Dear colleague,

The heat current through your short silicon wire can be written with the Green functions of its central part even when that part is anharmonic. An approximate treatment of the anharmonicity must then pass a test: the heat leaving one contact has to arrive in the other. Below I derive the current, the test, the reason why the self-consistent cubic bubble passes it, and an example in which a bubble inserted once fails.

## 1. Premises and conventions

The wire is a centre $C$ between two leads, $L$ and $R$. I use mass-weighted displacements $u_j=\sqrt{m_j}\,x_j$ with momenta $p_j=\dot u_j$. The Hamiltonian is

$$H=\sum_{\alpha=L,R}\left(H_\alpha+u_\alpha^TV^{\alpha C}u_C\right)+\tfrac12p_C^Tp_C+\tfrac12u_C^TK^Cu_C+\Phi(u_C),$$

$$H_\alpha=\tfrac12p_\alpha^Tp_\alpha+\tfrac12u_\alpha^TK^\alpha u_\alpha .$$

The premises are these.

1. The leads are harmonic and infinite, and they are not coupled to each other. The anharmonic potential $\Phi$ depends on $u_C$ alone.
2. In the remote past the leads were uncoupled from the centre and in equilibrium at $T_L$ and $T_R$. The coupled system has reached a steady state.
3. There are no undamped vibrations in the centre, so its correlations decay in time, and the frequency integrals below converge.

In the Green functions $u$ means the deviation from its steady mean. With $V^{C\alpha}=(V^{\alpha C})^T$, define

$$G^>_{jk}(t)=-\frac{i}{\hbar}\langle u_j(t)u_k(0)\rangle,\qquad G^<_{jk}(t)=-\frac{i}{\hbar}\langle u_k(0)u_j(t)\rangle,$$

$$G^r(t)=\theta(t)\,[G^>(t)-G^<(t)],\qquad G[\omega]=\int_{-\infty}^{\infty}G(t)\,e^{i\omega t}dt .$$

Three properties follow from the definitions and stationarity:

$$G^r-G^a=G^>-G^<,\qquad G^<[\omega]^\dagger=-G^<[\omega],\qquad G^>[-\omega]=G^<[\omega]^T, \tag{1}$$

with $G^a[\omega]=G^r[\omega]^\dagger$. The self-energies used below have the same properties.

The heat current $J_\alpha=-d\langle H_\alpha\rangle/dt$ is positive when heat leaves lead $\alpha$. Since $\langle H\rangle$ is conserved and the energy of the centre and its couplings is constant in the steady state, the true currents obey $J_L+J_R=0$.

## 2. From the energy loss to a Green function

The equation of motion in the left lead is $\dot p_L=-K^Lu_L-V^{LC}u_C$. Hence

$$\dot H_L=p_L^T(\dot p_L+K^Lu_L)=-\dot u_L^TV^{LC}u_C,\qquad J_L=\langle\dot u_L^TV^{LC}u_C\rangle .$$

In the steady state $\langle\dot u_L\rangle=0$, so subtracting the means leaves $J_L$ unchanged. Now

$$\langle\dot u_{L,k}(t')u_{C,j}(t)\rangle=i\hbar\,\partial_{t'}G^<_{CL,jk}(t-t').$$

In the Fourier integral, $\partial_{t'}$ acting on $e^{-i\omega(t-t')}$ gives $i\omega$. At $t'=t$ this yields

$$J_L=-\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\hbar\omega\,\mathrm{Tr}\left[V^{LC}G^<_{CL}[\omega]\right]. \tag{2}$$

## 3. Eliminating the lead

Let $G(\tau,\tau')$ be the contour-ordered function. The lead equation, applied to the second argument, gives

$$-\partial_{\tau'}^2G_{CL}-G_{CL}K^L=G_{CC}V^{CL}.$$

There is no delta function, because $u_C$ commutes with $u_L$ and $p_L$ at equal times. The free lead function $g_L$ solves the same equation with $\delta(\tau,\tau')$ on the right, so

$$G_{CL}(\tau,\tau')=\int d\tau''\,G_{CC}(\tau,\tau'')V^{CL}g_L(\tau'',\tau').$$

This step uses the linearity of the lead and places no restriction on $\Phi$. Write $G$ for $G_{CC}$ and $\Sigma_L=V^{CL}g_LV^{LC}$. Langreth's rule $(AB)^<=A^rB^<+A^<B^a$ turns (2) into

$$J_L=-\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\hbar\omega\,Y,\qquad Y=\mathrm{Tr}\left[G^r\Sigma_L^<+G^<\Sigma_L^a\right]. \tag{3}$$

The current is real, since $\dot u_L$ and $u_C$ commute at equal times. We may therefore replace $Y$ by $(Y+Y^*)/2$. By (1), $Y^*=-\mathrm{Tr}[G^a\Sigma_L^<+G^<\Sigma_L^r]$, and

$$\begin{aligned}Y+Y^*&=\mathrm{Tr}\left[(G^r-G^a)\Sigma_L^<-G^<(\Sigma_L^r-\Sigma_L^a)\right]\\&=\mathrm{Tr}\left[(G^>-G^<)\Sigma_L^<-G^<(\Sigma_L^>-\Sigma_L^<)\right]\\&=\mathrm{Tr}\left[G^>\Sigma_L^<-G^<\Sigma_L^>\right].\end{aligned}$$

Under $\omega\to-\omega$ the last property in (1) exchanges greater and lesser functions. The trace changes sign, and so does $\omega$, so the integrand is even. Folding the integral gives the Meir–Wingreen heat current

$$\boxed{J_L=\frac1{2\pi}\int_0^\infty\hbar\omega\,\mathrm{Tr}\left[\Sigma_L^>G^<-\Sigma_L^<G^>\right]d\omega} \tag{4}$$

and the same expression with $R$ for $J_R$.

The harmonic case checks the sign. Let $\Gamma_\alpha=i(\Sigma_\alpha^r-\Sigma_\alpha^a)$ and let $n_\alpha$ be the Bose function at $T_\alpha$. Equilibrium in the lead means $\Sigma_\alpha^<=-in_\alpha\Gamma_\alpha$ and $\Sigma_\alpha^>=-i(1+n_\alpha)\Gamma_\alpha$. Insert $G^\gtrless=G^r(\Sigma_L^\gtrless+\Sigma_R^\gtrless)G^a$. The terms with two factors $\Gamma_L$ cancel, and the trace becomes

$$[n_L(1+n_R)-(1+n_L)n_R]\,\mathrm{Tr}[\Gamma_LG^r\Gamma_RG^a]=(n_L-n_R)\,\mathrm{Tr}[\Gamma_LG^r\Gamma_RG^a].$$

This is the Landauer form, with heat flowing out of a hotter left lead.

## 4. The conservation condition

With anharmonicity, the Dyson and Keldysh equations of the centre are

$$G^r=\left[\omega^2-K^C-\Sigma^r\right]^{-1},\qquad G^\gtrless=G^r\Sigma^\gtrless G^a,\qquad\Sigma=\Sigma_L+\Sigma_R+\Sigma_{\rm anh}.$$

Premise 3 removes any memory of the centre's initial state from the second equation. Consider the trace with the total self-energy:

$$\begin{aligned}\mathrm{Tr}[\Sigma^>G^<-\Sigma^<G^>]&=\mathrm{Tr}[(\Sigma^>-\Sigma^<)G^<]-\mathrm{Tr}[\Sigma^<(G^>-G^<)]\\&=\mathrm{Tr}\left[\Sigma^<\left\{G^a(\Sigma^r-\Sigma^a)G^r-(G^r-G^a)\right\}\right].\end{aligned}$$

Since $\Sigma^r-\Sigma^a=(G^a)^{-1}-(G^r)^{-1}$, the first term in braces equals $G^r-G^a$. The braces vanish at every frequency. The lead parts of the trace therefore equal minus the anharmonic part, and (4) gives

$$J_L+J_R=-\frac1{2\pi}\int_0^\infty\hbar\omega\,\mathrm{Tr}\left[\Sigma_{\rm anh}^>G^<-\Sigma_{\rm anh}^<G^>\right]d\omega .$$

Heat is conserved if and only if

$$\boxed{\int_0^\infty\omega\,\mathrm{Tr}\left[\Sigma_{\rm anh}^>G^<-\Sigma_{\rm anh}^<G^>\right]d\omega=0.} \tag{5}$$

The integrand need not vanish at each frequency: anharmonicity may move energy between frequencies, but the total must balance.

## 5. Why the self-consistent bubble passes

Take $\Phi=\frac1{3!}\sum W_{jkl}u_ju_ku_l$ with $W$ symmetric in all indices. In second order, the contour expansion has the factor $\frac12(-i/\hbar)^2$. There are $2\cdot3\cdot3\cdot2=36$ pairings of the bubble type, which cancel $(1/3!)^2$. Each of the four pairings in a term gives a factor $i\hbar$. With the prefactor $-i/\hbar$ of $G$, the total is $\frac12(-i/\hbar)^3(i\hbar)^4=i\hbar/2$. Summing over repeated indices,

$$\Sigma^\gtrless_{jk}(t)=\frac{i\hbar}2\,W_{jlm}W_{kpq}\,G^\gtrless_{lp}(t)\,G^\gtrless_{mq}(t). \tag{6}$$

Self-consistency means that $G$ in (6) is the same full function that appears in (5). The tadpole diagram is instantaneous. It has no greater or lesser part and drops out of (5).

The integrand in (5) is even, so we may integrate over the whole axis. Using $G^<_{kj}[\omega]=G^>_{jk}[-\omega]$ and Parseval's theorem, the first term is

$$\int_{-\infty}^\infty\frac{d\omega}{2\pi}\,\omega\,\Sigma^>_{jk}[\omega]\,G^>_{jk}[-\omega]=\int_{-\infty}^\infty dt\,\left(i\partial_t\Sigma^>_{jk}\right)G^>_{jk}.$$

Insert (6) and define

$$F(t)=W_{jlm}W_{kpq}\,G^>_{jk}G^>_{lp}G^>_{mq}.$$

The three factors enter $F$ symmetrically, because $W$ is symmetric. The derivative acts on two of them and so produces two thirds of $dF/dt$:

$$\int dt\,\left(i\partial_t\Sigma^>_{jk}\right)G^>_{jk}=-\frac\hbar2\cdot\frac23\int_{-\infty}^{\infty}\frac{dF}{dt}\,dt=-\frac\hbar3\Big[F\Big]_{-\infty}^{\infty}=0 .$$

The last step uses the decay of correlations. The second term in (5) vanishes in the same way, with greater and lesser exchanged. The self-consistent bubble conserves heat.

Now build (6) from the harmonic function $G_0$, but keep the resulting $G$ in (5). The product is then $\partial_t(G_0G_0)\,G$, whose factors are no longer equivalent, and the argument fails. Since $G=G_0+O(W^2)$ and the trace already carries $W^2$, the imbalance can begin at order $W^4$. The next section shows that it does occur.

## 6. A short silicon wire with two coordinates

**Model.** Let the centre have an optical coordinate $b$, coupled to the right lead, and a coordinate $a$ at half its frequency, coupled to the left lead. Their interaction is $\Phi=\frac12Wu_a^2u_b$. This is an assumed model of the wire. The harmonic Hamiltonian and $\Phi$ are unchanged when $u_a$ and $u_L$ change sign together, so $G_{ab}=0$. From (6),

$$\Sigma_a^\gtrless(t)=i\hbar W^2G_a^\gtrless G_b^\gtrless,\qquad\Sigma_b^\gtrless(t)=\frac{i\hbar}2W^2(G_a^\gtrless)^2 .$$

Static shifts are included in $\omega_a$ and $\omega_b=2\omega_a$. Potential terms beyond the cubic one, needed to bound the energy from below, are left out of the self-energy.

I take all linewidths to be small against $\omega_a$, keep resonant terms, and evaluate Bose factors and the weight $\omega$ at the line centres. Let $\gamma_a,\gamma_b$ be the energy damping rates due to the leads, $n_a=n(\omega_a,T_L)$ and $n_b=n(\omega_b,T_R)$. The harmonic functions are, for $j=a,b$,

$$G_{0j}^>(t)=-\frac{i}{2\omega_j}\left[(1+n_j)e^{-i\omega_jt}+n_je^{i\omega_jt}\right]e^{-\gamma_j|t|/2},\qquad G_{0j}^<(t)=G_{0j}^>(-t).$$

**One insertion.** Put these into the bubbles and write $\Sigma_j^\gtrless=-2i\omega_jS_j^\gtrless$, with $\delta=\omega-\omega_j$ and

$$g^2=\frac{\hbar W^2}{32\,\omega_a^2\omega_b},\qquad\beta_a=\frac{\gamma_a+\gamma_b}2,\qquad\beta_b=\gamma_a,\qquad\mathcal L_j=\frac{2\beta_j}{\delta^2+\beta_j^2}.$$

The resonant terms are

$$S_a^>=4g^2n_a(1+n_b)\mathcal L_a,\qquad S_a^<=4g^2(1+n_a)n_b\mathcal L_a,$$

$$S_b^>=2g^2(1+n_a)^2\mathcal L_b,\qquad S_b^<=2g^2n_a^2\mathcal L_b .$$

The retarded part follows from $-i\int_0^\infty e^{i\delta t-\beta t}dt=1/(\delta+i\beta)$. Near each line $G_j^r=D_j/(2\omega_j)$, with

$$D_j=\left[\delta+\frac{i\gamma_j}2-\frac{v_j}{\delta+i\beta_j}\right]^{-1},\qquad v_a=4g^2(n_a-n_b),\qquad v_b=2g^2(1+2n_a).$$

The lead coupling is $\Gamma_L=2\omega_a\gamma_a$ on line $a$. Formula (4) and the Keldysh equation then give

$$J_L=\hbar\omega_a\gamma_a\int\frac{d\delta}{2\pi}\,|D_a|^2\left[n_aS_a^>-(1+n_a)S_a^<\right], \tag{7}$$

and $J_R$ follows by replacing $a$ with $b$ throughout. Both brackets contain

$$X=n_a^2(1+n_b)-(1+n_a)^2n_b,$$

with a plus sign for $a$ and a minus sign for $b$. Set $\alpha_j=\gamma_j/2$. The Lorentzian cancels the numerator of $|D_j|^2$, which leaves

$$2\alpha_j\int\frac{d\delta}{2\pi}\,\frac{2\beta_j}{\left|\delta^2+i(\alpha_j+\beta_j)\delta-(\alpha_j\beta_j+v_j)\right|^2}=\frac{2\alpha_j\beta_j}{(\alpha_j+\beta_j)(\alpha_j\beta_j+v_j)} .$$

This uses $\int d\delta\,[(\delta^2-q)^2+p^2\delta^2]^{-1}=\pi/(pq)$ for $p,q>0$. For both lines $\alpha_j+\beta_j=\gamma_a+\gamma_b/2$. With $\omega_b=2\omega_a$ the currents are

$$J_L=\frac{J_0}{1+v_a/(\alpha_a\beta_a)},\qquad J_R=-\frac{J_0}{1+v_b/(\alpha_b\beta_b)},\qquad J_0=\frac{4\hbar\omega_bg^2X}{\gamma_a+\gamma_b/2}. \tag{8}$$

To order $g^2$ both magnitudes equal $J_0$ and heat is conserved. Beyond that order, for $X\neq0$, conservation requires $v_a/(\alpha_a\beta_a)=v_b/(\alpha_b\beta_b)$, a relation that the bubble inserted once does not enforce.

**The line approximation is not the cause.** Let $P_j^\gtrless(t)$ be the envelopes of the full positive-frequency lines, normalised so that $P_j^>=(1+n_j)e^{-\gamma_j|t|/2}$ and $P_j^<=n_je^{-\gamma_j|t|/2}$ in the harmonic case. The self-consistent bubbles have $S_a^\gtrless(t)=4g^2P_a^\lessgtr(-t)P_b^\gtrless(t)$ and $S_b^\gtrless(t)=2g^2[P_a^\gtrless(t)]^2$. The net rates at which quanta are lost to the interaction are

$$R_a=4g^2\int dt\left\{P_b^>(t)[P_a^<(-t)]^2-P_b^<(t)[P_a^>(-t)]^2\right\},$$

$$R_b=2g^2\int dt\left\{[P_a^>(t)]^2P_b^<(-t)-[P_a^<(t)]^2P_b^>(-t)\right\}.$$

Substituting $t\to-t$ in $R_b$ shows $R_b=-R_a/2$. Hence $\hbar\omega_aR_a+\hbar\omega_bR_b=0$: within the same line approximation, self-consistency restores the balance.

**Numbers.** The contacts are at 310 K and 290 K, with a mean of 300 K. For $b$ I take the bulk silicon TO wavenumber, 517 cm$^{-1}$ (300 K; compiled by the Ioffe Institute), and assume that it applies to the wire. This gives $\omega_b=$ 9.74 × 10¹³ s$^{-1}$. The remaining inputs are assumed model parameters:

| Quantity | Value in s$^{-1}$ |
|---|---|
| $\gamma_a$ | 10¹² |
| $\gamma_b$ | 2 × 10¹² |
| $g$ | 5 × 10¹¹ |

The occupations are $n_a=$ 0.431 and $n_b=$ 0.0833, so $X=$ 0.0307. The correction terms in (8) are $v_a/(\alpha_a\beta_a)=$ 0.464 and $v_b/(\alpha_b\beta_b)=$ 0.931. The results are:

| Current | Value in W |
|---|---|
| $J_0$, order $g^2$ | 1.58 × 10⁻¹⁰ |
| $J_L$, out of the left lead | 1.08 × 10⁻¹⁰ |
| $-J_R$, into the right lead | 8.17 × 10⁻¹¹ |
| $J_L+J_R$, unaccounted for | 2.61 × 10⁻¹¹ |

In this model the single insertion loses 24.2 percent of the heat that leaves the hot contact. The loss belongs to the approximation, since the Hamiltonian conserves energy. By (5), iterating the bubble to self-consistency removes it.

How does the heat lost by the single insertion depend on the strength of the anharmonic coupling? The plot shows the currents (8) against $g$, with the contacts held at 310 K and 290 K, $\gamma_a=$ 10¹² s$^{-1}$ and $\gamma_b=$ 2 × 10¹² s$^{-1}$. At weak coupling both currents follow $J_0$; as $g$ grows they fall below it and separate, and the widening gap between $J_L$ and $-J_R$ is the heat unaccounted for.

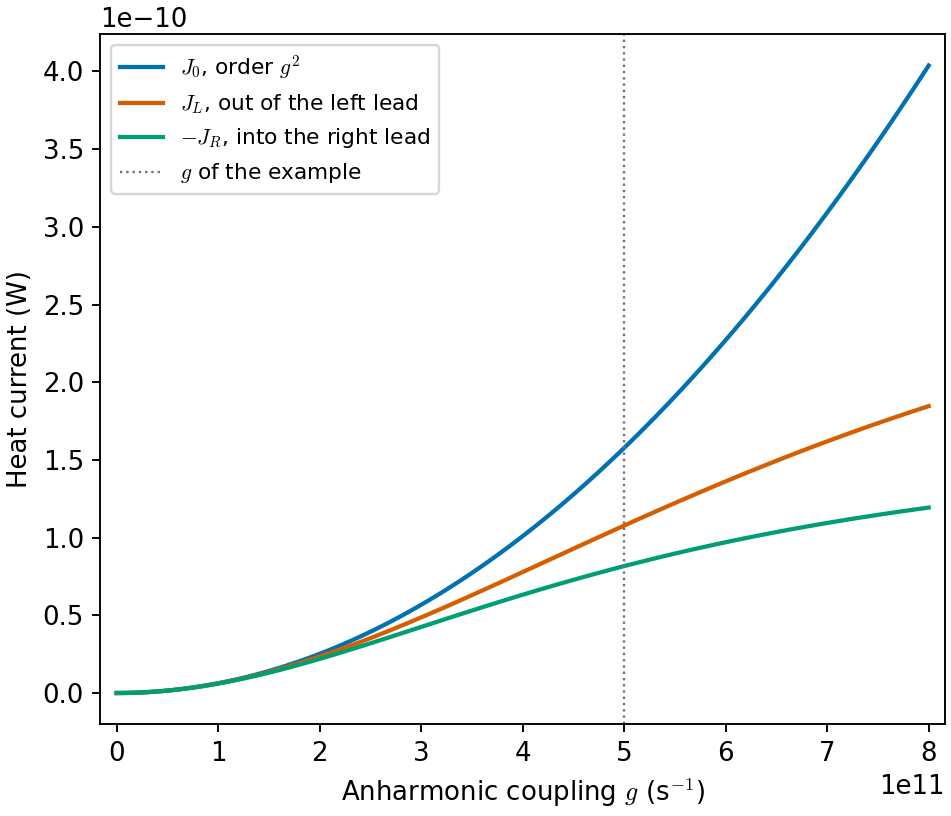

